# Why a clamped beam stiffens as it bends

A straight, uniform, initially unstressed beam runs along $s$ from $0$ to $L$. It has cross-section area $A$ and Young's modulus $E$ along its axis. Both ends are clamped and immovable. It deflects sideways in one fixed shape,

$$w(s,t)=x(t)\,\phi(s),$$

with $\phi=1$ at midspan, so $x$ is the midspan deflection. A prime means $\mathrm d/\mathrm ds$. Slopes are small, and axial inertia is neglected. The goal is the coefficient $k_3$ in the restoring force $F=-k_1x-k_3x^3$, where $F\,\delta x$ is the work done by the internal forces in a displacement $\delta x$.

## Problem 1. How much does the axis stretch?

Let $u(s)$ be the axial displacement. To leading order in the slope, the strain of the axis is

$$\varepsilon=u'+\tfrac12 w'^2 .$$

Find $\varepsilon$ in terms of $w$ alone.

**Predict first.** In a symmetric deflection the slope at midspan is zero. Is the strain zero there too?

### Solution

No axial load acts between the ends, and axial inertia is neglected. The axial force $N=EA\varepsilon$ is therefore the same at every $s$, and so is $\varepsilon$. Integrate the strain over the length:

$$\varepsilon L=u(L)-u(0)+\frac12\int_0^L w'^2\,\mathrm ds .$$

Immovable ends give $u(0)=u(L)=0$, hence

$$\varepsilon=\frac1{2L}\int_0^L w'^2\,\mathrm ds .$$

The midspan is strained as much as every other point. A concrete shape shows how. For $w=\tfrac x2\left[1-\cos(2\pi s/L)\right]$,

$$\tfrac12w'^2=\frac{\pi^2x^2}{4L^2}\left[1-\cos\frac{4\pi s}{L}\right],\qquad u=\frac{\pi x^2}{16L}\sin\frac{4\pi s}{L}.$$

The term $u'$ cancels the cosine and leaves the uniform strain $\pi^2x^2/(4L^2)$.

## Problem 2. From stretch to cubic force

Write $J=\int_0^L\phi'^2\,\mathrm ds$. Find the stretching energy and the force it produces.

**Predict first.** The strain grows as $x^2$. Which power of $x$ will the energy follow, and which the force?

### Solution

With $w'=x\phi'$, the strain is $\varepsilon=Jx^2/(2L)$. The energy is quadratic in strain, so it is quartic in $x$:

$$U_s=\frac12EAL\,\varepsilon^2=\frac{EA\,J^2}{8L}\,x^4 .$$

Differentiation brings down a factor 4:

$$-\frac{\mathrm dU_s}{\mathrm dx}=-\frac{EA\,J^2}{2L}\,x^3 .$$

Therefore

$$\boxed{k_3=\frac{EA}{2L}\left[\int_0^L\left(\frac{\mathrm d\phi}{\mathrm ds}\right)^2\mathrm ds\right]^2}$$

**Check by forces.** The tension $N=EAJx^2/(2L)$ exerts a transverse force $Nw''$ per unit length. Its work per unit $\delta x$ is

$$\int_0^L\phi\,Nx\phi''\,\mathrm ds=-NxJ=-k_3x^3,$$

where integration by parts used $\phi(0)=\phi(L)=0$. The two routes agree.

## Problem 3. Compare with the bending stiffness

Let the section be a rectangle of width $b$ and thickness $h$, bending through its thickness. Take $\phi$ as the lowest symmetric vibration mode of the linear Euler–Bernoulli beam. Find $k_1$, $k_3$ and their ratio $\kappa=k_3/k_1$.

**Predict first.** If the beam is made longer at fixed $h$, does $\kappa$ rise, fall or stay put?

### Solution

At height $\zeta$ above the centroid the strain is $\varepsilon-\zeta w''$. The cross term in the energy vanishes because $\int\zeta\,\mathrm dA=0$. This leaves $U_s$ plus the bending energy

$$U_b=\frac12EI\,x^2\int_0^L\phi''^2\,\mathrm ds,\qquad I=\frac{bh^3}{12}.$$

Now use $\eta=s/L-\tfrac12$. The linear mode obeys $\mathrm d^4\phi/\mathrm d\eta^4=\lambda^4\phi$. The symmetric solution that vanishes at both ends and equals 1 at midspan is

$$\phi=\frac{\dfrac{\cos\lambda\eta}{\cos(\lambda/2)}-\dfrac{\cosh\lambda\eta}{\cosh(\lambda/2)}}{\dfrac1{\cos(\lambda/2)}-\dfrac1{\cosh(\lambda/2)}} .$$

Zero slope at the clamps requires

$$\tan\frac\lambda2+\tanh\frac\lambda2=0 .$$

Both terms are positive for $0<\lambda/2<\pi/2$, so the lowest positive root lies in the next interval, $\pi/2<\lambda/2<\pi$. It is $\lambda=$ 4.7300. Two pure numbers now describe the shape:

$$P=\int_{-1/2}^{1/2}\left(\frac{\mathrm d\phi}{\mathrm d\eta}\right)^2\mathrm d\eta,\qquad Q=\int_{-1/2}^{1/2}\left(\frac{\mathrm d^2\phi}{\mathrm d\eta^2}\right)^2\mathrm d\eta .$$

Numerical integration gives $P=$ 4.878 and $Q=$ 198.5. Since $J=P/L$,

$$k_1=\frac{EI\,Q}{L^3},\qquad k_3=\frac{EA\,P^2}{2L^3},\qquad \kappa=\frac{6P^2}{Q\,h^2}.$$

The length cancels, and so do the width and the modulus. The ratio stays put: for this mode, thickness alone sets the deflection scale of the nonlinearity.

## Problem 4. What does the cubic term do to the frequency?

The beam vibrates freely without damping, with $x$ swinging between $-a$ and $a$. Its modal mass is $m$, and $\omega_0=\sqrt{k_1/m}$. Find its angular frequency $\omega$.

**Predict first.** The added force points back towards $x=0$. Will the frequency rise or fall with amplitude?

### Solution

Energy conservation, with zero velocity at $x=a$, gives

$$\dot x^2=\omega_0^2\left[(a^2-x^2)+\frac\kappa2(a^4-x^4)\right].$$

Put $x=a\sin\theta$ and $r=\kappa a^2$. A factor $a^2\cos^2\theta$ cancels:

$$\dot\theta=\omega_0\sqrt{1+\frac r2\left(1+\sin^2\theta\right)} .$$

A quarter period takes $\theta$ from $0$ to $\pi/2$, so

$$\frac{\omega}{\omega_0}=\frac{\pi/2}{\displaystyle\int_0^{\pi/2}\frac{\mathrm d\theta}{\sqrt{1+\frac r2(1+\sin^2\theta)}}} .$$

For $r>0$ the square root exceeds 1, so the frequency rises. To first order in $r$, the integrand is $1-\tfrac r4(1+\sin^2\theta)$. The average of $1+\sin^2\theta$ is $3/2$, which gives

$$\frac{\omega}{\omega_0}=1+\frac38\,\kappa a^2+O(r^2).$$

## Problem 5. An aluminium RF bridge

An aluminium bridge spans the signal conductor of a coplanar line and is clamped to the ground conductors on either side. It is 300 µm long, 30 µm wide and 1 µm thick. The bias is off, and the bridge swings freely with a midspan amplitude of 0.5 µm without touching the line.

Model it as an initially unstressed single crystal with its length along [100] and its side faces along the other cube planes. Assume zero lateral stress and rigid anchors. The compiled room-temperature stiffnesses listed by Blaschke are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. Find $k_1$, $k_3$ and the frequency shift.

**Predict first.** Is $C_{11}$ itself the modulus to use?

### Solution

**Modulus.** $C_{11}$ describes stretching with the lateral strains held at zero. Here the lateral stresses are zero instead. Both lateral strains then equal $-C_{12}\varepsilon/(C_{11}+C_{12})$. Inserting them into the axial stress gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

The result is $E=$ 63.1 GPa.

**Stiffness.** The formulas of Problem 3 yield:

| Quantity | Value for the model bridge |
|---|---|
| $k_1$ | 1.16 N/m |
| $k_3$ | 8.34 × 10¹¹ N/m³ |
| $\kappa=k_3/k_1$ | 0.719 µm⁻² |
| Deflection $1/\sqrt\kappa$ at which cubic and linear forces are equal | 1.18 µm |

**Frequency.** At the turning point the cubic force is $\kappa a^2$ times the linear one, or 18.0 % of it. The integral of Problem 4 gives a frequency increase of 6.50 %. The first-order formula gives 6.74 %.

The first-order formula is compared with the full integral as the midspan amplitude varies, for the model bridge with its thickness held at 1 µm. The two curves nearly coincide at small amplitudes, then separate, with the first-order formula increasingly overestimating the frequency increase. The vertical line marks the amplitude of 0.5 µm used here.

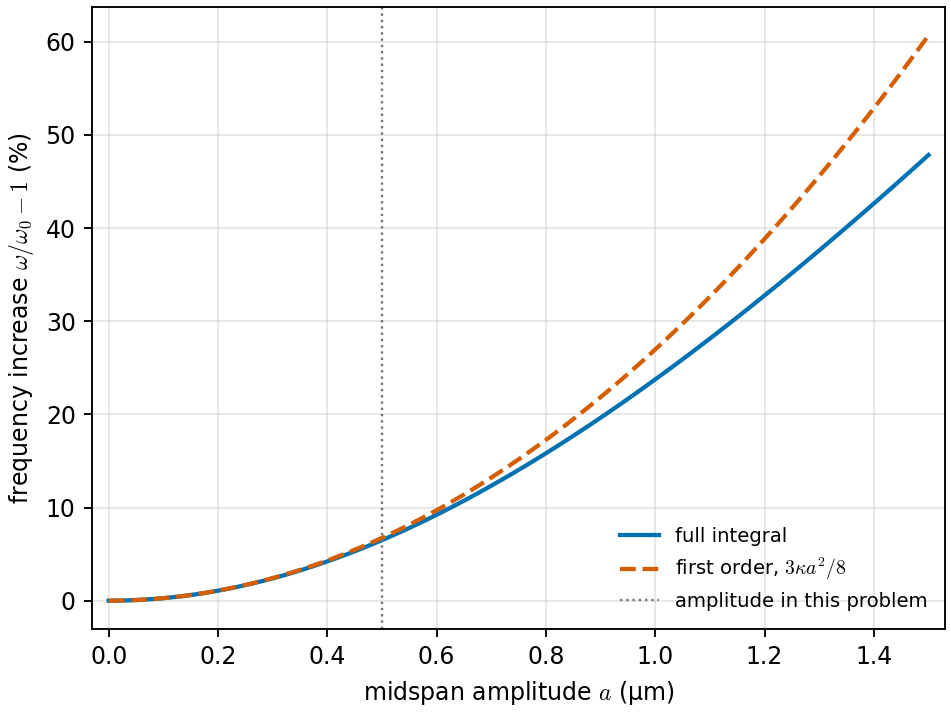

**One last prediction.** Double the thickness and keep the length, width and amplitude. What happens to $k_3$, and what happens to the first-order frequency shift?

**Answer.** $k_3$ is proportional to $A=bh$, so it doubles. But $k_1$ is proportional to $h^3$ and grows eightfold. Their ratio falls to one quarter, and the first-order relative frequency shift falls with it. The thicker bridge has the larger cubic stiffness and the smaller relative frequency shift.